\section*{The question}

An n-type oxide film of thickness $d=$ 200 nm with $N_d=$ 10¹⁷ cm$^{-3}$ ionised donors is the channel of a bottom-gate transistor. Its free surface is in air at 300 K, where adsorbed oxygen captures electrons and the threshold voltage drifts upward. I change one condition at a time and ask for the sign and size of the change in drift after 1000 s. The five changes are pure oxygen in place of air, a warmer film, more donors, a longer earlier exposure, and a thinner film. For each I write down a prediction before I calculate.

Conventions: $q>0$ is the elementary charge, $N_s$ is the number of captured electrons per area, so the surface charge density is $-qN_s$, and $\varepsilon$ is the permittivity of the film. The clock starts at coverage $N_0$, and $n=N_s-N_0$ counts what is captured afterwards.

\section*{The law I reason from}

I take uniform donors and an abrupt depletion edge at depth $W$ below the free surface. Neutrality gives $W=N_s/N_d$. With depth $z$ measured inward, the electron energy $U$ obeys
\begin{equation}
\frac{dU}{dz}=-\frac{q^2N_d}{\varepsilon}(W-z),\qquad U(W)=0 .
\end{equation}
Integration from the surface to the edge gives the barrier
\begin{equation}
E_b(N_s)=\frac{q^2N_s^2}{2\varepsilon N_d},\qquad N_s<N_d d .
\label{barrier}
\end{equation}
The inequality says that the depleted layer fits into the film. During exposure the gate holds the front interface at flat band, so a neutral layer remains between the depletion edge and the gate insulator.

For the kinetics I assume Boltzmann statistics, electrons at the surface in equilibrium with the film's interior, no release of captured electrons, and a supply of neutral adsorbed oxygen proportional to its partial pressure $p$. The surface electron density is then $N_d e^{-E_b/kT}$, and
\begin{equation}
\frac{dN_s}{dt}=\kappa p N_d\,e^{-E_b(N_s)/kT},
\label{rate}
\end{equation}
with a rate coefficient $\kappa$. I write $r_0$ for the rate at $N_s=N_0$. Inserting $N_s=N_0+n$ into the barrier gives
\begin{equation}
\frac{E_b(N_0+n)-E_b(N_0)}{kT}=Bn+\frac{Bn^2}{2N_0},\qquad B=\frac{q^2N_0}{\varepsilon N_d kT}.
\label{expand}
\end{equation}
Near $N_0$ I keep the linear term. Then $dn/dt=r_0e^{-Bn}$, so $e^{Bn}dn=r_0\,dt$, and integration from $n=0$ gives the Elovich law
\begin{equation}
n(t)=\frac{1}{B}\ln(1+Br_0t).
\label{elovich}
\end{equation}
The quadratic term comes back further down, where I bound its effect.

To turn $n$ into volts I need the gate insulator, with capacitance per area $C_i$. I take it free of charge and set the potential drop in the film at the front interface to zero. With $V_0$ the flat-band voltage and $n_m$ the number of mobile electrons per area, neutrality reads
\begin{equation}
C_i(V_G-V_0)+qN_dd-qN_s-qn_m=0 .
\end{equation}
I define the threshold $V_T$ as the voltage where this line, extrapolated from accumulation, reaches $n_m=0$. I also assume that the reading is too short to change $N_s$. Hence
\begin{equation}
V_T=V_0+\frac{q(N_s-N_dd)}{C_i},\qquad \Delta V_T=\frac{qn}{C_i}.
\label{volts}
\end{equation}
The drift is positive, and every relative change in $n$ is the same relative change in $\Delta V_T$ as long as $C_i$ is untouched.

\section*{The reference case}

The model needs a few assumed parameters: relative permittivity 8.5 for the film, starting coverage $N_0=$ 8 × 10¹¹ cm$^{-2}$, and starting rate $r_0=$ 10⁹ cm$^{-2}$ s$^{-1}$. For the gate insulator I assume a thickness of 100 nm and a relative permittivity of 3.9. All results below belong to this model film.

The starting depletion width is 80 nm and the starting barrier is 0.681 eV. Two dimensionless numbers carry the argument:
\begin{equation}
b=\frac{E_b(N_0)}{kT}=\frac{BN_0}{2},\qquad x=Br_0t .
\end{equation}
Here $b=$ 26.4 and $x=$ 65.9. The density scale is $1/B=$ 1.52 × 10¹⁰ cm$^{-2}$, and the time scale is $1/(Br_0)=$ 15.2 s. After 1000 s the film has captured a further $n=$ 6.38 × 10¹⁰ cm$^{-2}$, which shifts the threshold by 0.296 V.

\section*{What a small change does}

My first temptation is to treat $B$ and $r_0$ as separate knobs. They are not separate, because the barrier sets both. From \eqref{rate},
\begin{equation}
r_0=\kappa pN_d e^{-b},\qquad
x=\frac{q^2N_0}{\varepsilon kT}\,\kappa p t\,e^{-b}.
\label{slaved}
\end{equation}
The explicit $N_d$ has cancelled in $x$: more donors supply more electrons to the surface but reduce $B$ by the same factor. The donors still act through $b$.

A relative change of $x$ reaches $\ln(1+x)$ with the weight
\begin{equation}
g=\frac{d\ln[\ln(1+x)]}{d\ln x}=\frac{x}{(1+x)\ln(1+x)} .
\end{equation}
In the reference case $g=$ 0.234. Now I use $b\propto N_0^2/(N_dT)$ and $1/B\propto N_dT/N_0$, with $\kappa$ and $\varepsilon$ fixed, and collect the logarithmic slopes:
\begin{align}
\frac{\partial\ln n}{\partial\ln p}&=g, &
\frac{\partial\ln n}{\partial\ln T}&=1+(b-1)g,\\
\frac{\partial\ln n}{\partial\ln N_d}&=1+bg, &
\frac{\partial\ln n}{\partial\ln N_0}&=-1-(2b-1)g .
\end{align}
Their values are 0.234 for pressure, 6.94 for temperature, 7.18 for donors and −13.1 for starting coverage. A quantity inside the barrier exponent is multiplied by $b$ before the logarithm weakens it; pressure lacks that multiplier.

\section*{Change 1: pure oxygen in place of air}

\textbf{Prediction.} The total pressure stays the same, and I assume an oxygen mole fraction of 0.21 in the air. The partial pressure rises by a factor $f=$ 4.76. More adsorbed oxygen means faster capture, so the drift must grow. Each further electron raises the barrier, so it cannot grow in proportion to $f$. From \eqref{elovich},
\begin{equation}
n(fp)-n(p)=\frac1B\ln\frac{1+fx}{1+x}<\frac{\ln f}{B}\qquad(f>1),
\end{equation}
because $1+fx<f+fx$. The increase is therefore below 37.1\% of the reference drift.

\textbf{Calculation.} The captured density becomes 8.73 × 10¹⁰ cm$^{-2}$ and the shift 0.405 V, an increase of 36.9\%.

Pressure and time enter \eqref{slaved} as the product $pt$. Changing to oxygen thus gives the same $n$ as leaving the film in air for 4760 s.

\section*{Change 2: a warmer film}

\textbf{Prediction.} I raise the temperature to 310 K at the same oxygen pressure. Two effects favour capture. The barrier is smaller in units of $kT$, which speeds up the start, and $1/B$ grows in proportion to $T$, so each captured electron slows the next one less. Against them stands the factor $1/T$ in $x$. The slope $1+(b-1)g$ is positive for $b>1$, so the drift grows. Multiplying the slope by the relative temperature change gives an estimated increase of 23.1\%.

\textbf{Calculation.} The starting rate rises to 2.34 × 10⁹ cm$^{-2}$ s$^{-1}$. The new density is 7.86 × 10¹⁰ cm$^{-2}$ and the shift 0.365 V, an increase of 23.2\%.

The sign hangs on my premise that $\kappa$ is fixed. Suppose instead that warming drives neutral oxygen off the surface, with $\kappa\propto e^{Q/kT}$ and a heat of adsorption $Q>0$. I keep $r_0$ at 300 K as before. The slope becomes
\begin{equation}
\frac{\partial\ln n}{\partial\ln T}=1+\left(b-1-\frac{Q}{kT}\right)g ,
\label{heat}
\end{equation}
which vanishes at
\begin{equation}
Q^*=kT\left(b-1+\frac1g\right).
\end{equation}
For the reference film $Q^*=$ 0.766 eV. With a smaller $Q$ slight warming increases the drift; with a larger $Q$ it reduces the drift.

\section*{Change 3: more donors}

\textbf{Prediction.} I raise $N_d$ to 1.1 × 10¹⁷ cm$^{-3}$ and keep $N_0$. The same surface charge now sits above a thinner depleted layer, so the barrier is lower. Capture starts faster, and each added electron raises the barrier by less. Both effects increase the drift. The slope $1+bg$ gives an estimated increase of 71.8\% for a donor increase of 10.0\%.

\textbf{Calculation.} The starting barrier falls to 0.619 eV. The factor $1/B$ grows by 1.10 and the logarithm by 1.57. Their product gives $n=$ 1.10 × 10¹¹ cm$^{-2}$ and a shift of 0.510 V, an increase of 72.3\%.

Here the temptation I noted earlier would have cost me most of the effect. Had I changed $B$ and left $r_0$ at its old value, I would have found an increase of 7.5\%. The sign would have been right, but the lower starting barrier would have been missing.

\section*{Change 4: a longer earlier exposure}

\textbf{Prediction.} The film has already captured more electrons when the clock starts. I assume a new starting coverage of 8.4 × 10¹¹ cm$^{-2}$. The barrier grows with the square of the coverage, so the starting rate drops exponentially, and the larger $B$ makes the later slowdown steeper. The drift counted from the new start must be smaller. The slope gives an estimated change of -65.6\%.

\textbf{Calculation.} The starting rate is 6.71 × 10⁷ cm$^{-2}$ s$^{-1}$, and $x$ is now 4.64. The added density comes to 2.50 × 10¹⁰ cm$^{-2}$, the shift to 0.116 V, and the change to -60.8\%. The estimate and the calculation differ because the slope itself changes along a finite step in $N_0$.

In this model two otherwise equal films can therefore drift by different amounts in the same air if one was exposed for longer before the first reading.

\section*{Change 5: a thinner film}

\textbf{Prediction.} I reduce $d$ to 150 nm and keep everything else. The thickness appears in neither $B$ nor $r_0$. While the depleted layer fits into the film, oxygen at the free surface meets the same barrier, so the change in drift is zero.

\textbf{Calculation.} The condition is
\begin{equation}
d>\frac{N_0+n}{N_d},
\end{equation}
and its right-hand side is 86.4 nm at the end of the exposure. The thinner film satisfies it, so $\Delta V_T$ stays at 0.296 V.

The threshold itself does move with thickness, through the term $-qN_dd/C_i$ in \eqref{volts}, but this term cancels from the drift. The relative loss of mobile electrons at flat band does not stay the same. It is
\begin{equation}
\frac{n}{N_dd-N_0},
\end{equation}
which rises from 5.3\% to 9.1\%. The two films lose equal numbers of electrons, but the thinner one has fewer to lose.

\section*{Does the dropped term spoil the answers?}

The full rate law contains the factor $e^{-Bn^2/(2N_0)}$. Call its solution $n_f$. At equal density its rate is no larger than the Elovich rate, so $n_f\le n$. Let $L=\ln(1+x)$ be taken at the final time. Throughout the exposure $n_f\le L/B$, and therefore
\begin{equation}
\frac{Bn_f^2}{2N_0}\le \delta\,Bn_f,\qquad \delta=\frac{L}{2BN_0}=\frac{L}{4b}.
\end{equation}
The full rate is thus at least $r_0e^{-(1+\delta)Bn_f}$. Integrating this as before brackets the solution:
\begin{equation}
\frac{\ln[1+(1+\delta)x]}{(1+\delta)B}\le n_f\le\frac{\ln(1+x)}{B}.
\label{bracket}
\end{equation}
In the reference case the lower end is 3.0\% below the upper one. For each changed film I insert its own $b$, $x$ and $B$. The smallest possible response pairs the new lower end with the old upper end, and the largest pairs the new upper end with the old lower end.

\section*{Result sheet}

All entries but those in the last column are relative changes of the drift in per cent; a negative sign means a smaller drift. For oxygen the predicted entry is the upper bound derived above. The bracket comes from \eqref{bracket}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Predicted & Elovich law & Bracket, full law & $\Delta V_T$ (V)\\
\hline
Pure oxygen & 37.1 & 36.9 & 31.0 to 41.0 & 0.405\\
Warmer film & 23.1 & 23.2 & 18.6 to 27.0 & 0.365\\
More donors & 71.8 & 72.3 & 62.9 to 77.6 & 0.510\\
Longer earlier exposure & -65.6 & -60.8 & -61.1 to -59.6 & 0.116\\
Thinner film & 0 & 0 & 0 & 0.296\\
\hline
\end{tabular}
\end{center}

No bracket of the first four rows contains zero, so the dropped term reverses none of the signs. In the fifth row the full rate law is itself independent of $d$, and the zero stands without the linear step.

Exposure time $t$ runs along the logarithmic axis of the figure, which shows $\Delta V_T$ from the Elovich law for the reference film, held at $T=$ 300 K, $N_d=$ 10¹⁷ cm$^{-3}$ and $N_0=$ 8 × 10¹¹ cm$^{-2}$, and for each film with one condition changed as above. The order of the curves stays the same throughout, and at 1000 s they reach the shifts in the last column of the table. The oxygen curve is the reference curve moved to earlier times by the factor $f=$ 4.76.

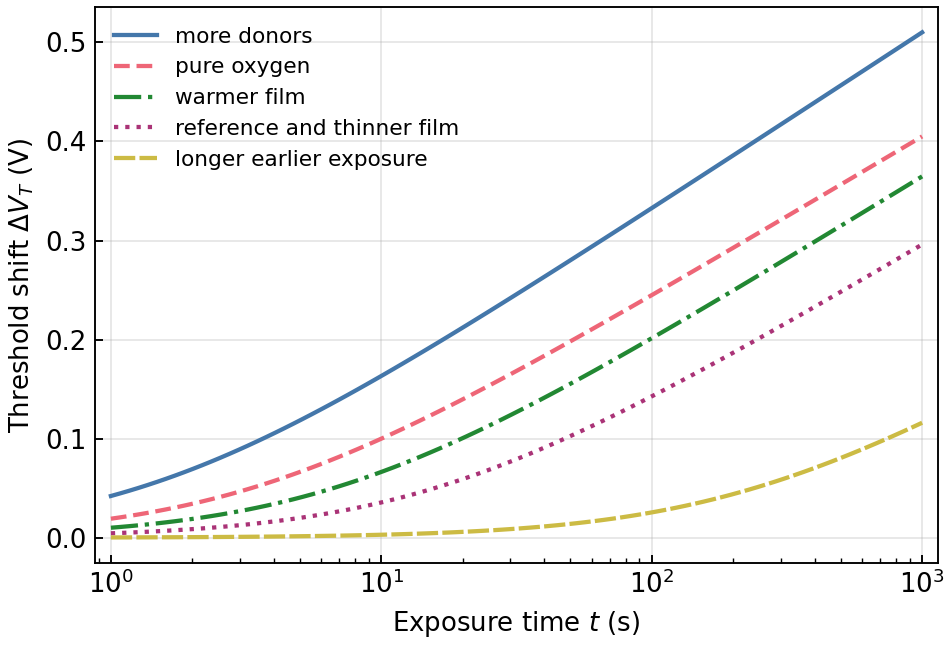

For the next film I will ask first whether a change enters the barrier exponent. If it does, I must recalculate $r_0$ along with $B$; if it merely multiplies the supply of oxygen, the logarithm bounds its effect by $(\ln f)/B$.